# Inverse-kinetic preconditioning: limits and scaling

I use Hartree atomic units, real spherical functions, $T=-\frac12\nabla^2$, a local potential $V<0$ and a trial energy $E=-\mu^2/2$ with $\mu>0$. If the error shrinks asymptotically by a factor $\rho$ per step, a decade of accuracy costs $N=\ln10/\ln(1/\rho)$ steps.

## The step

A unit step against the residual, preconditioned with $G=(T-E)^{-1}$, is a Green's function iteration:

$$\psi'=\psi-G(T+V-E)\psi=-GV\psi\equiv K\psi .$$

In Fourier space $G=2/(k^2+\mu^2)$, the transform of the kernel $e^{-\mu r}/(2\pi r)$. For $k\ll\mu$ this is $(2/\mu^2)(1-k^2/\mu^2+\dots)$, a constant step length. For $k\gg\mu$ it is $(2/k^2)(1-\mu^2/k^2+\dots)$, the inverse kinetic energy. The crossover lies at $k=\mu$.

$K$ is self-adjoint in the inner product weighted by $-V$. Its eigenfunctions, the Sturmians $\chi_n$, make

$$\lambda=\frac{\langle\chi|{-V}|\chi\rangle}{\langle\chi|T-E|\chi\rangle}$$

stationary, with values $\lambda_1>\lambda_2>\dots$ At fixed $E$, normalised steps form a power iteration with $\rho=\lambda_2/\lambda_1$. The ground-state energy is where $\lambda_1=1$.

Stationarity gives $d\lambda/dE=\lambda^2\langle\chi|\chi\rangle/\langle\chi|{-V}|\chi\rangle$. With $\psi=\chi_1$ and $\psi'=\lambda_1\psi$, Newton's step towards $\lambda_1=1$ becomes

$$\delta E=\frac{\langle V\psi|\psi'-\psi\rangle}{\langle\psi'|\psi'\rangle}.$$

For general $\psi$, the Rayleigh quotient of $\psi'$ equals $E+\delta E+\langle\psi'-\psi|V|\psi'-\psi\rangle/\langle\psi'|\psi'\rangle$. At fixed $V$ the updated energy therefore has a second-order error and leaves $\rho$ unchanged.

## Dimensional analysis

Setting $x=Zr$ and measuring energies in $Z^2$ removes $Z$ from $T-Z/r$. I am left with the trial energy $s=\mu/Z$, the resolution of the basis and, for two electrons, the repulsion strength $g=1/Z$.

For $V=-Z/r$, the equation $K\chi=\lambda\chi$ is a hydrogenic problem of charge $Z/\lambda$. Hence $\mu=Z/(n\lambda)$ and

$$\lambda_n=\frac{1}{ns}.$$

At the 1s energy the eigenvalues are $1/n$, with $\chi_1=e^{-x}$ and $\chi_2=(1-x)e^{-x}$. The ratio $\rho=1/2$ is independent of both $Z$ and $s$.

## Trial energy

If I converge to $\psi=e^{-\mu r}$ before each energy update, then $\delta E=-\mu^2(1-s)$, so

$$s'^2=s^2(3-2s).$$

- For $s\ll1$, $s'=\sqrt3\,s(1-s/3+\dots)$: the growth is geometric.
- For $s=1+d$ with small $d$, $s'=1-3d^2/2+\dots$: convergence is quadratic.
- For $s\ge3/2$, the new energy is non-negative and the decaying kernel is lost.

Targeting shell $m$ instead sets $s=1/m$ and $\lambda_n=m/n$, so lower Sturmians grow. Projecting them out in the weighted inner product leaves $\rho=m/(m+1)$. For large $m$ the cost is $N=[m+\frac12+O(1/m)]\ln10$.

## Resolution

I project $T-E$ and $V=-Z/r$ onto a finite basis with ground-state energy $-(1-\eta)Z^2/2$, where $0\le\eta<1$. By the min–max principle, projection cannot raise any $\lambda_n$. At that energy $\lambda_1=1$, so

$$\rho\le\frac{1}{2\sqrt{1-\eta}}=\frac12+\frac{\eta}{4}+\dots$$

The bound tends to $1/2$ under refinement and reaches 1 for a coarse basis with $\eta=3/4$.

Without preconditioning, a step of length $\tau$ multiplies a component of excitation energy $\omega$ by $1-\tau\omega$. For $\Delta\le\omega\le W$, the best fixed step $\tau=2/(\Delta+W)$ gives $\rho=(\kappa-1)/(\kappa+1)$, with $\kappa=W/\Delta$. For large $\kappa$,

$$N=\frac{\ln10}{2}\left(\kappa-\frac{1}{3\kappa}+\dots\right).$$

This ratio crosses $1/2$ at $\kappa=3$, which for the Coulomb gap $\Delta=3Z^2/8$ means $W=9Z^2/8$.

## Electron repulsion

For a restricted Hartree–Fock $1s^2$ ion, exchange cancels half the Coulomb term acting on the normalised orbital $\phi$. I therefore take $V=-Z/r+v$, with $v$ the potential of the density $\phi^2$, and first hold $v$ frozen at self-consistency.

**Finite charge.** Since $0\le v\le1/r$, min–max gives $(Z-1)/(n\mu)\le\lambda_n\le Z/(n\mu)$ for $Z>1$. Then $\lambda_1=1$ implies $Z-1\le\mu\le Z$, and the frozen ratio obeys

$$\frac{Z-1}{2Z}\le\rho_{\rm f}\le\frac{Z}{2(Z-1)}.$$

The upper bound falls below 1 for $Z>2$.

**Large charge.** In scaled units with radial measure $x^2dx$, the leading orbital is $\phi=2e^{-x}$, and $v=gv_0$ with $v_0=1/x-(1+1/x)e^{-2x}$. To first order,

$$\lambda_n=\frac{1-g\sigma_n}{ns},\qquad \sigma_n=\frac{\langle\chi_n|v_0|\chi_n\rangle}{\langle\chi_n|1/x|\chi_n\rangle}.$$

The integrals give $\sigma_1=5/8$ and $\sigma_2=3/4$, so

$$s=1-\frac{5}{8Z}+O(Z^{-2}),\qquad \rho_{\rm f}=\frac12-\frac{1}{16Z}+O(Z^{-2}).$$

**Refreshed potential.** Now I rebuild $v$ and set $E=\langle\phi|T+V|\phi\rangle$ before every step. With $P=1-|\phi\rangle\langle\phi|$, an error $u=Pu$ propagates as

$$u'=P\,[Ku-GP(\phi\,\delta v)],$$

where $\delta v$ is the potential of $2\phi u$. The inner $P$ comes from the energy shift $\langle\phi|\delta v|\phi\rangle$, the outer from normalisation.

At $g=0$ the slowest mode is $u=P\chi_2=(3/2-x)e^{-x}$. Its left eigenvector is $\chi_2/x$, with $G(\chi_2/x)=\chi_2/2$. Poisson's equation gives $\delta v=\frac g2(1+2x)e^{-2x}$, and the eigenvalue shifts by

$$-\frac{\langle u|\delta v|\phi\rangle}{2\langle\chi_2|1/x|\chi_2\rangle}=-\frac{3g/64}{1/4}=-\frac{3g}{16}.$$

The refreshed ratio is thus

$$\rho_{\rm r}=\frac12-\frac{1}{4Z}+O(Z^{-2}).$$

## Numbers for Li⁺

For $Z$ = 3 I assume a basis of six exponentials with exponents $(Z-5/16)\,b^j$, $j=-2,\dots,3$, and an assumed ratio $b$ = 1.5. Ten refreshed steps from the $j=0$ function give, in this basis, an orbital energy of −2.792 hartree. The crossover wave number is $\mu$ = 2.36 bohr⁻¹, against 2.38 bohr⁻¹ at first order, and the kernel's range is 0.423 bohr.

Diagonalising the linearised steps gives:

| Potential | $\rho$ to first order | $\rho$ in the basis | $N$ in the basis |
|---|---|---|---|
| Bare nucleus | 1/2 | 0.500 | 3.32 |
| Frozen Hartree–Fock | 0.479 | 0.472 | 3.07 |
| Refreshed Hartree–Fock | 0.417 | 0.398 | 2.50 |

For the bare nucleus, the unpreconditioned ratio crosses $1/2$ at $W$ = 10.1 hartree, and an assumed width $W$ = 1000 hartree costs 341 steps per decade. With the preconditioner, both Hartree–Fock ratios lie below $1/2$, and refreshing the potential gives the smaller one.

The unpreconditioned cost per decade is compared with the preconditioned one as a function of the width $W$, for the bare nucleus with $Z$ = 3 and the gap fixed at $\Delta=3Z^2/8$. The former soon follows $(\kappa/2)\ln10$ and grows in proportion to $W$, while the latter, drawn at its refined-basis limit $\rho=1/2$, stays at 3.32 steps. The two cross at $\kappa=3$, or $W$ = 10.1 hartree, and the preconditioner is faster for every larger width.

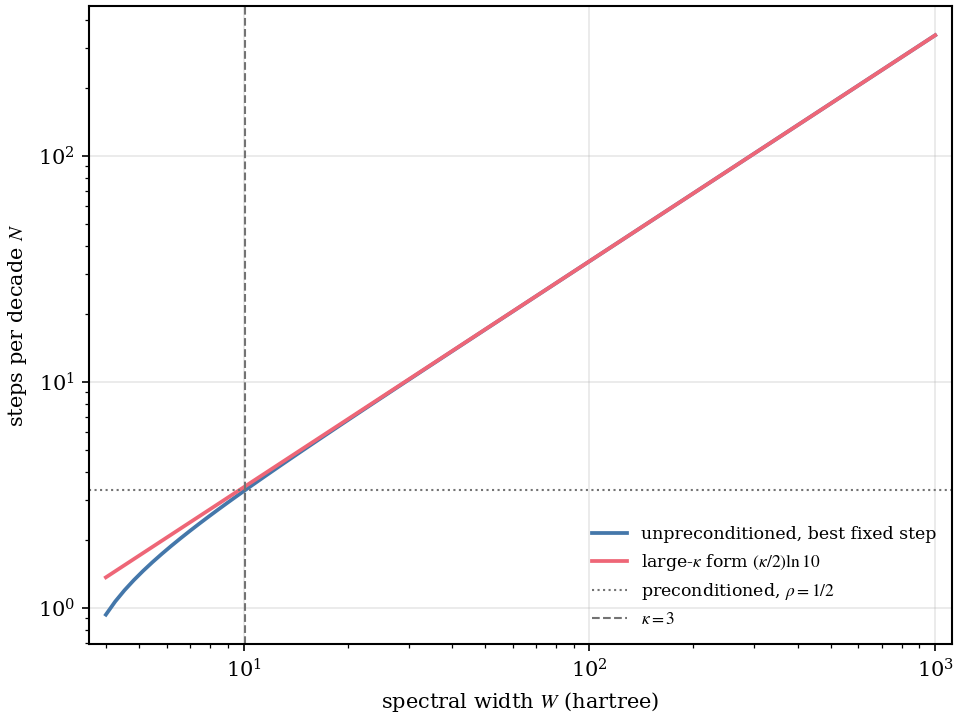

